# Closure formula for the radiative lifetime of a vibronic level

## Premises

A diatomic molecule of reduced mass $M$ and internuclear distance $R$ emits from one vibrational level of an upper electronic state into a lower electronic state. Four premises are used.

1. The Born–Oppenheimer separation holds for both electronic states, which are nondegenerate. Their potentials, $U(R)$ for the upper and $V(R)$ for the lower state, are measured from a common zero. Rotation is left out, so the nuclear Hamiltonians are

$$
H_u=-\kappa\frac{d^2}{dR^2}+U,\qquad H_l=-\kappa\frac{d^2}{dR^2}+V,\qquad \kappa=\frac{\hbar^2}{2M}.
$$

2. The emitting level is a bound state of $H_u$ with energy $E$ and a real, normalised wavefunction $\chi(R)$.

3. It decays by spontaneous electric-dipole emission in vacuum, treated in first-order perturbation theory. The electronic transition dipole has a fixed direction in the molecule and a real magnitude $\mu(R)$. The lifetime $\tau$ refers to this decay channel.

4. The functions $U$, $V$ and $\mu$ are smooth, and $\chi$ falls off fast enough at both ends of the range of $R$ that the integrals below converge and integrations by parts leave no boundary terms.

SI units are used. A prime denotes $d/dR$, and the upper vibrational quantum number, $v'$ in spectroscopic notation, is therefore written $v$. The average of a function $q(R)$ over the emitting level and the difference potential are defined by

$$
\langle q\rangle=\int\chi^2 q\,dR,\qquad \Delta(R)=U(R)-V(R).
$$

The Schrödinger equation for $\chi$ and its derivative read

$$
\kappa\chi''=(U-E)\chi,\qquad \kappa\chi'''=U'\chi+(U-E)\chi'. \tag{1}
$$

## The sum over lower levels

Let $|f\rangle$ be the eigenstates of $H_l$, with energies $E_f$. The symbol $\sum_f$ stands for a sum over the bound states plus an integral over the dissociation continuum, whose states are normalised to a delta function of energy. Bound and free states together obey the closure relation

$$
\sum_f|f\rangle\langle f|=1. \tag{2}
$$

To each lower state we assign an energy gap and a weight,

$$
y_f=E-E_f,\qquad w_f=|\langle f|\mu\chi\rangle|^2 .
$$

Under premise 3, a transition of angular frequency $\omega$ and dipole matrix element $d$ has the Einstein coefficient $\omega^3|d|^2/(3\pi\varepsilon_0\hbar c^3)$. Here $\hbar\omega=y_f$ and $|d|^2=w_f$. Rates into distinct final states add, and energy conservation requires $y_f>0$. Hence

$$
\frac1\tau=K\sum_{y_f>0}y_f^3\,w_f,\qquad K=\frac{1}{3\pi\varepsilon_0\hbar^4c^3}. \tag{3}
$$

Two features of this sum prevent a direct use of (2): it omits the states with $E_f>E$, and its terms depend on $f$ through $y_f^3$. To deal with the first, define the moments over all lower states and the contribution of the omitted ones,

$$
S_n=\sum_f y_f^n\,w_f,\qquad N=\sum_{y_f<0}|y_f|^3\,w_f\ge 0 .
$$

The omitted states enter $S_3$ with negative sign, so

$$
\frac1\tau=K\,(S_3+N). \tag{4}
$$

To deal with the second, introduce the operator $Y=E-H_l$. Since $Y|f\rangle=y_f|f\rangle$, the factor $y_f^n$ can be moved inside a matrix element, after which (2) applies:

$$
S_n=\sum_f\langle\mu\chi|Y^n|f\rangle\langle f|\mu\chi\rangle=\langle\mu\chi|Y^n|\mu\chi\rangle. \tag{5}
$$

The lower eigenfunctions no longer appear.

## The moments as averages over the emitting level

With $V=U-\Delta$ the operator is

$$
Y=\kappa\frac{d^2}{dR^2}-(U-E)+\Delta .
$$

Apply it to $g\chi$ and to $h\chi'$, where $g$ and $h$ are smooth functions of $R$. The product rule gives $(g\chi)''=g''\chi+2g'\chi'+g\chi''$, and by (1) the last of these terms cancels the term in $U-E$. For $h\chi'$, both equations (1) are needed to remove $\chi''$ and $\chi'''$. The results are

$$
Y(g\chi)=(\Delta g+\kappa g'')\chi+2\kappa g'\chi',
$$

$$
Y(h\chi')=\left[U'h+2(U-E)h'\right]\chi+(\Delta h+\kappa h'')\chi' .
$$

Thus $Y$ maps a combination of $\chi$ and $\chi'$ into another such combination. We may write $Y^n(\mu\chi)=g_n\chi+h_n\chi'$, starting from $g_0=\mu$ and $h_0=0$, with

$$
\begin{aligned}
g_{n+1}&=\Delta g_n+\kappa g_n''+U'h_n+2(U-E)h_n',\\
h_{n+1}&=\Delta h_n+2\kappa g_n'+\kappa h_n''.
\end{aligned} \tag{6}
$$

Two identities turn integrals containing $\chi'$ into averages. Since $2\chi\chi'=(\chi^2)'$, one integration by parts gives

$$
\int q\,\chi\chi'\,dR=-\tfrac12\langle q'\rangle. \tag{7}
$$

Likewise $\int q\chi'^2dR=-\int q'\chi\chi'dR-\int q\chi\chi''dR$. Using (7) in the first term and (1) in the second,

$$
\kappa\int q\,\chi'^2\,dR=\langle q\,(E-U)\rangle+\tfrac{\kappa}{2}\langle q''\rangle. \tag{8}
$$

Inserting $g_n\chi+h_n\chi'$ in (5) and applying (7) gives every moment as an average over the emitting level:

$$
S_n=\left\langle\mu g_n-\tfrac12(\mu h_n)'\right\rangle. \tag{9}
$$

For example, $g_1=\Delta\mu+\kappa\mu''$ and $h_1=2\kappa\mu'$, so that $S_1=\langle\mu^2\Delta\rangle-\kappa\langle\mu'^2\rangle$.

The same structure holds at every order. Suppose that $h_n$ and $g_n-\Delta^n\mu$ are polynomials in $\kappa$ without a constant term, as they are for $n=0$. Then every term on the right of (6), except $\Delta^{n+1}\mu$ in the first line, contains a factor $\kappa$, and the statement holds for $n+1$. By induction,

$$
S_n=\langle\mu^2\Delta^n\rangle+\kappa\langle F_n\rangle. \tag{10}
$$

Here $F_n$, fixed by (6) and (9), is a polynomial in $\kappa$. Its coefficients are built from $E$, the functions $\mu$, $U$, $V$ and their derivatives, and do not contain the mass explicitly.

## The closure formula

The first term of (10) for $n=3$ defines the closure lifetime $\tau_c$:

$$
\boxed{\;\frac{1}{\tau_c}=\frac{\langle\Delta^3\mu^2\rangle}{3\pi\varepsilon_0\hbar^4c^3}=\frac{1}{3\pi\varepsilon_0\hbar^4c^3}\int\chi^2(R)\,\Delta^3(R)\,\mu^2(R)\,dR\;} \tag{11}
$$

Where $\Delta>0$, the quantity $K\Delta^3\mu^2$ is the Einstein coefficient of a molecule whose nuclei are clamped at $R$. Equation (11) averages this local rate over the vibrational probability density. It requires one wavefunction, yet it accounts for emission to bound and free levels alike, because (2) contains both.

Equations (4) and (10) give the relation to the full rate:

$$
\frac1\tau=\frac1{\tau_c}+K\kappa\langle F_3\rangle+KN. \tag{12}
$$

The approximation $\tau\approx\tau_c$ thus drops two terms. The first arises because the kinetic energy does not commute with $\Delta$ and $\mu$. The second arises because closure includes states that lie above the emitting level. We treat them in turn.

## The third moment for a constant transition dipole

Let $\mu(R)=\mu_c$ be constant, so that $S_n=\mu_c^2\langle\chi|Y^n|\chi\rangle$. Two steps of (6), starting from $g_0=1$, give

$$
Y\chi=\Delta\chi,\qquad Y^2\chi=(\Delta^2+\kappa\Delta'')\chi+2\kappa\Delta'\chi'. \tag{13}
$$

Because $Y$ is Hermitian, its powers may be shared between bra and ket. The first of these equations then yields

$$
S_1=\mu_c^2\langle\Delta\rangle,\qquad S_2=\mu_c^2\langle Y\chi|Y\chi\rangle=\mu_c^2\langle\Delta^2\rangle, \tag{14}
$$

with no term in $\kappa$. For the third moment, (13) and (7) give

$$
\begin{aligned}
\frac{S_3}{\mu_c^2}=\langle Y\chi|Y^2\chi\rangle
&=\langle\Delta^3\rangle+\kappa\langle\Delta\Delta''\rangle+2\kappa\int\Delta\Delta'\chi\chi'\,dR\\
&=\langle\Delta^3\rangle+\kappa\langle\Delta\Delta''\rangle-\kappa\langle\Delta'^2+\Delta\Delta''\rangle .
\end{aligned}
$$

The terms in $\Delta''$ cancel, leaving

$$
S_3=\mu_c^2\left[\langle\Delta^3\rangle-\frac{\hbar^2}{2M}\left\langle\left(\frac{d\Delta}{dR}\right)^2\right\rangle\right]. \tag{15}
$$

No expansion in $\kappa$ was made to reach (15). For $\langle\Delta^3\rangle>0$, equation (12) becomes

$$
\frac1\tau=\frac{1-\epsilon}{\tau_c}+KN,\qquad \epsilon=\frac{\kappa\langle\Delta'^2\rangle}{\langle\Delta^3\rangle}\ge0. \tag{16}
$$

So $\epsilon$ is the fraction by which $KS_3$ falls below the closure rate, and the two dropped terms have opposite signs.

The bound on $N$ derived below also needs the fourth moment, which follows from the squared norm of $Y^2\chi$:

$$
\frac{S_4}{\mu_c^2}=\langle(\Delta^2+\kappa\Delta'')^2\rangle+4\kappa\int(\Delta^2+\kappa\Delta'')\Delta'\chi\chi'\,dR+4\kappa^2\int\Delta'^2\chi'^2\,dR .
$$

By (7) the second term is $-2\kappa\langle\Delta^2\Delta''+2\Delta\Delta'^2\rangle-\kappa^2\langle(\Delta'^2)''\rangle$. By (8) the third is $4\kappa\langle\Delta'^2(E-U)\rangle+2\kappa^2\langle(\Delta'^2)''\rangle$. The terms in $\Delta^2\Delta''$ cancel against the cross term of the square, and $(\Delta'^2)''=2\Delta''^2+2\Delta'\Delta'''$. Therefore

$$
\frac{S_4}{\mu_c^2}=\langle\Delta^4\rangle+4\kappa\langle\Delta'^2(E-U-\Delta)\rangle+\kappa^2\langle3\Delta''^2+2\Delta'\Delta'''\rangle. \tag{17}
$$

## The states above the emitting level

Let $\mu(R)$ again be arbitrary. For an energy $b>0$ and an integer $j\ge1$, consider the polynomial

$$
p_j(y)=\frac b4\,y^2\left(1-\frac yb\right)^{2j}.
$$

It is nonnegative for all real $y$. For $y<0$ the bracket exceeds 1, and

$$
\left(1+\frac{|y|}{b}\right)^{2j}\ge\left(1+\frac{|y|}{b}\right)^2\ge\frac{4|y|}{b},
$$

so that $p_j(y)\ge|y|^3$ there. Since the weights are nonnegative,

$$
N\le\sum_f p_j(y_f)\,w_f. \tag{18}
$$

The right side is a linear combination of the moments $S_n$. This has two consequences.

**Bounds at a given mass.** For $j=1$, inequality (18) reads $N\le(S_4-2bS_3+b^2S_2)/(4b)$. The right side is least at $b=\sqrt{S_4/S_2}$, where it equals $\tfrac12(\sqrt{S_2S_4}-S_3)$. Together with $N\ge0$ and (4), this encloses the full rate:

$$
KS_3\le\frac1\tau\le\frac K2\left(S_3+\sqrt{S_2S_4}\right). \tag{19}
$$

For a constant dipole, division by the closure rate gives

$$
1-\epsilon\le\frac{\tau_c}{\tau}\le1+\eta,\qquad \eta=\frac{S_3+\sqrt{S_2S_4}}{2\mu_c^2\langle\Delta^3\rangle}-1. \tag{20}
$$

By (14), (15) and (17), both limits are computed from $\chi$ and the two potentials.

**The limit of heavy nuclei.** Let $M$ grow at fixed potentials and dipole function, with $v$ chosen so that $E$ tends to a fixed energy below the upper dissociation limit. We add two premises. First, the averages tend to time averages over the classical vibration at that energy, as the correspondence principle states. Second, $\Delta>0$ between the classical turning points, these included.

By the first premise $\langle F_n\rangle$ stays bounded, so the last term of (10) vanishes at least as fast as $1/M$. The right side of (18) then tends to the classical average of $\mu^2p_j(\Delta)$. Choose $b$ equal to the largest value of $\Delta$ between the turning points. By the second premise, $0\le1-\Delta/b\le r$ on this interval for some $r<1$, and the classical average is at most $\tfrac14b^3r^{2j}\langle\mu^2\rangle$. This bound holds for every $j$ and tends to zero as $j$ grows, so $N\to0$.

Both dropped terms in (12) therefore vanish. Under premises 1–4 and the two just added, the closure formula (11) is the heavy-nucleus limit of the radiative rate.

## Illustration: a model of the I₂ B state up to high v

We represent the B→X emission of I₂ by two Morse potentials with a common range parameter $a$ and a constant transition dipole. The given atomic mass is 126.9 amu, and $M$ is half of it. All other parameters are assumed round values, so the results are those of the model and not of the real molecule:

- upper and lower well depths $D_u$ = 0.55 eV and $D_l$ = 1.55 eV;
- separation of the two dissociation limits $\Delta_\infty$ = 0.95 eV;
- range parameter $a$ = 1.8 Å⁻¹;
- displacement of the minima $R_u-R_l$ = 0.35 Å;
- transition dipole $\mu_c$ = 1 debye.

In the model $R$ runs over the whole real line, and energies are measured from the lower dissociation limit. With $u=e^{-a(R-R_u)}$ and $s=e^{-a(R_u-R_l)}$,

$$
U=\Delta_\infty+D_u(u^2-2u),\qquad V=D_l(s^2u^2-2su).
$$

Since $\Delta_\infty>D_u$, every upper level has $E>0$, and the sum (3) runs over all bound lower levels and part of the continuum. The difference potential is a quadratic in $u$:

$$
\Delta=\Delta_\infty+c_1u+c_2u^2,\qquad c_1=2(sD_l-D_u),\qquad c_2=D_u-s^2D_l .
$$

The coefficients are $c_1$ = 0.551 eV and $c_2$ = 0.110 eV. Both are positive, so $\Delta>\Delta_\infty>0$ at every finite $R$.

The bound levels of the Morse potential are

$$
E=\Delta_\infty-D_u\beta^2,\qquad \beta=1-\frac{v+\frac12}{\lambda}>0,\qquad \lambda=\frac1a\sqrt{\frac{D_u}{\kappa}} .
$$

Here $\lambda$ = 71.8, and the highest bound level is $v$ = 71.

Because $du/dR=-au$, every average in (14), (15) and (17) is a combination of the numbers $m_k=\langle u^k\rangle$. These obey a recurrence. Differentiating $\rho=\chi^2$ three times and using (1) gives $\kappa\rho'''=4(U-E)\rho'+2U'\rho$. Multiplying by a function $q$ and integrating by parts,

$$
\kappa\langle q'''\rangle=4\langle q'(U-E)\rangle+2\langle qU'\rangle .
$$

Put $q=u^k$, $U-E=D_u(u^2-2u+\beta^2)$ and $U'=-2aD_u(u^2-u)$, and use $\kappa a^2=D_u/\lambda^2$. Division by $4aD_u$ leaves

$$
(k+1)\,m_{k+2}=(2k+1)\,m_{k+1}-k\left(\beta^2-\frac{k^2}{4\lambda^2}\right)m_k. \tag{21}
$$

For $k=0$ this says $m_2=m_1$. The Hellmann–Feynman theorem, applied to the parameter $D_u$, gives $\partial E/\partial D_u=m_2-2m_1=-m_1$. Writing $E=\Delta_\infty-\kappa a^2(\lambda-v-\tfrac12)^2$ and using $\partial\lambda/\partial D_u=\lambda/(2D_u)$, the same derivative is $-\beta$. Hence

$$
m_1=m_2=\beta,
$$

and (21) supplies the higher $m_k$. The averages needed for $\tau_c$ and $\epsilon$ are

$$
\begin{aligned}
\langle\Delta^3\rangle={}&\Delta_\infty^3+3\Delta_\infty^2c_1m_1+3\Delta_\infty(c_1^2+\Delta_\infty c_2)m_2+(c_1^3+6\Delta_\infty c_1c_2)m_3\\
&+3c_2(c_1^2+\Delta_\infty c_2)m_4+3c_1c_2^2m_5+c_2^3m_6,\\
\langle\Delta'^2\rangle={}&a^2\left(c_1^2m_2+4c_1c_2m_3+4c_2^2m_4\right).
\end{aligned}
$$

The moments $S_2$ and $S_4$, which enter $\eta$, are expanded in the same way and require the $m_k$ up to $m_8$. The mean gap is $\langle\Delta\rangle=\Delta_\infty+(c_1+c_2)\beta$. Equations (11), (16) and (20) then give the following values.

| $v$ | $\beta$ | $\langle\Delta\rangle$ (eV) | $\tau_c$ (μs) | $\epsilon$ | $\eta$ (%) |
|---|---|---|---|---|---|
| 0 | 0.993 | 1.61 | 1.46 | 1.5 × 10⁻⁵ | 0.038 |
| 10 | 0.854 | 1.51 | 1.59 | 1.5 × 10⁻⁵ | 0.79 |
| 20 | 0.714 | 1.42 | 1.78 | 1.5 × 10⁻⁵ | 1.5 |
| 40 | 0.436 | 1.24 | 2.43 | 1.4 × 10⁻⁵ | 2.8 |
| 50 | 0.297 | 1.15 | 3.06 | 1.2 × 10⁻⁵ | 3.4 |
| 60 | 0.157 | 1.05 | 4.15 | 9.0 × 10⁻⁶ | 3.6 |
| 70 | 0.0179 | 0.962 | 6.56 | 1.6 × 10⁻⁶ | 1.1 |

The closure lifetime rises from row to row, by a factor of 4.50 between $v=0$ and $v=70$, although the dipole is constant and the level energy increases. The cause is the fall of $\langle u\rangle=\beta$: the probability density moves to large $R$, where $\Delta$ is smallest. By (21) every $m_k$ with $k\ge1$ vanishes with $\beta$, so towards dissociation $\tau_c$ approaches from below the value $1/(K\mu_c^2\Delta_\infty^3)$ = 7.09 μs.

The largest $\epsilon$ in the table is 1.5 × 10⁻⁵, and by (20) the full rate cannot fall below the closure rate by a larger fraction than this. The largest $\eta$ is 3.6 %, which is an upper bound on the fraction by which the full rate can exceed the closure rate. At every tabulated level, the radiative rate of the model is thus fixed to within 3.6 % without the calculation of any bound or free wavefunction of the lower state.

Only a narrow gap separates the closure lifetime $\tau_c$ from the lower bound $\tau_c/(1+\eta)$, both plotted against $v$ as a continuous variable for the model parameters listed above. By (20) the full lifetime $\tau$ of each level lies between this lower bound and $\tau_c/(1-\epsilon)$, which cannot be distinguished from $\tau_c$ on this scale. Both curves rise ever more steeply with $v$ and approach the dissociation value of 7.09 μs.

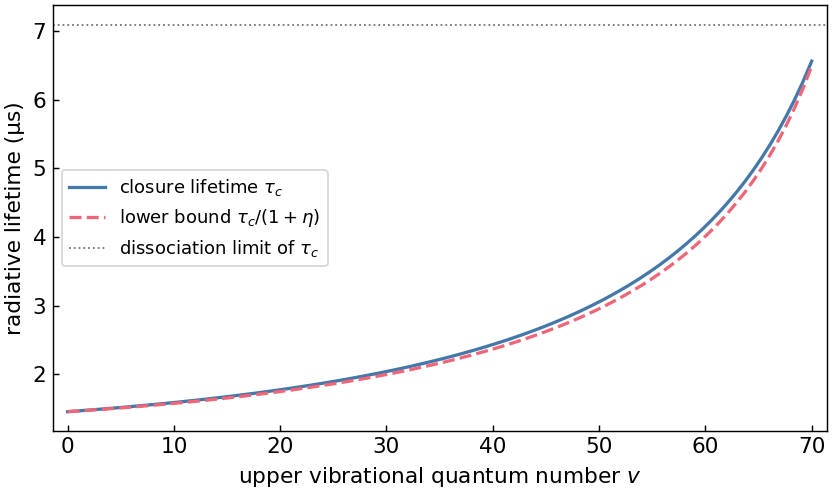

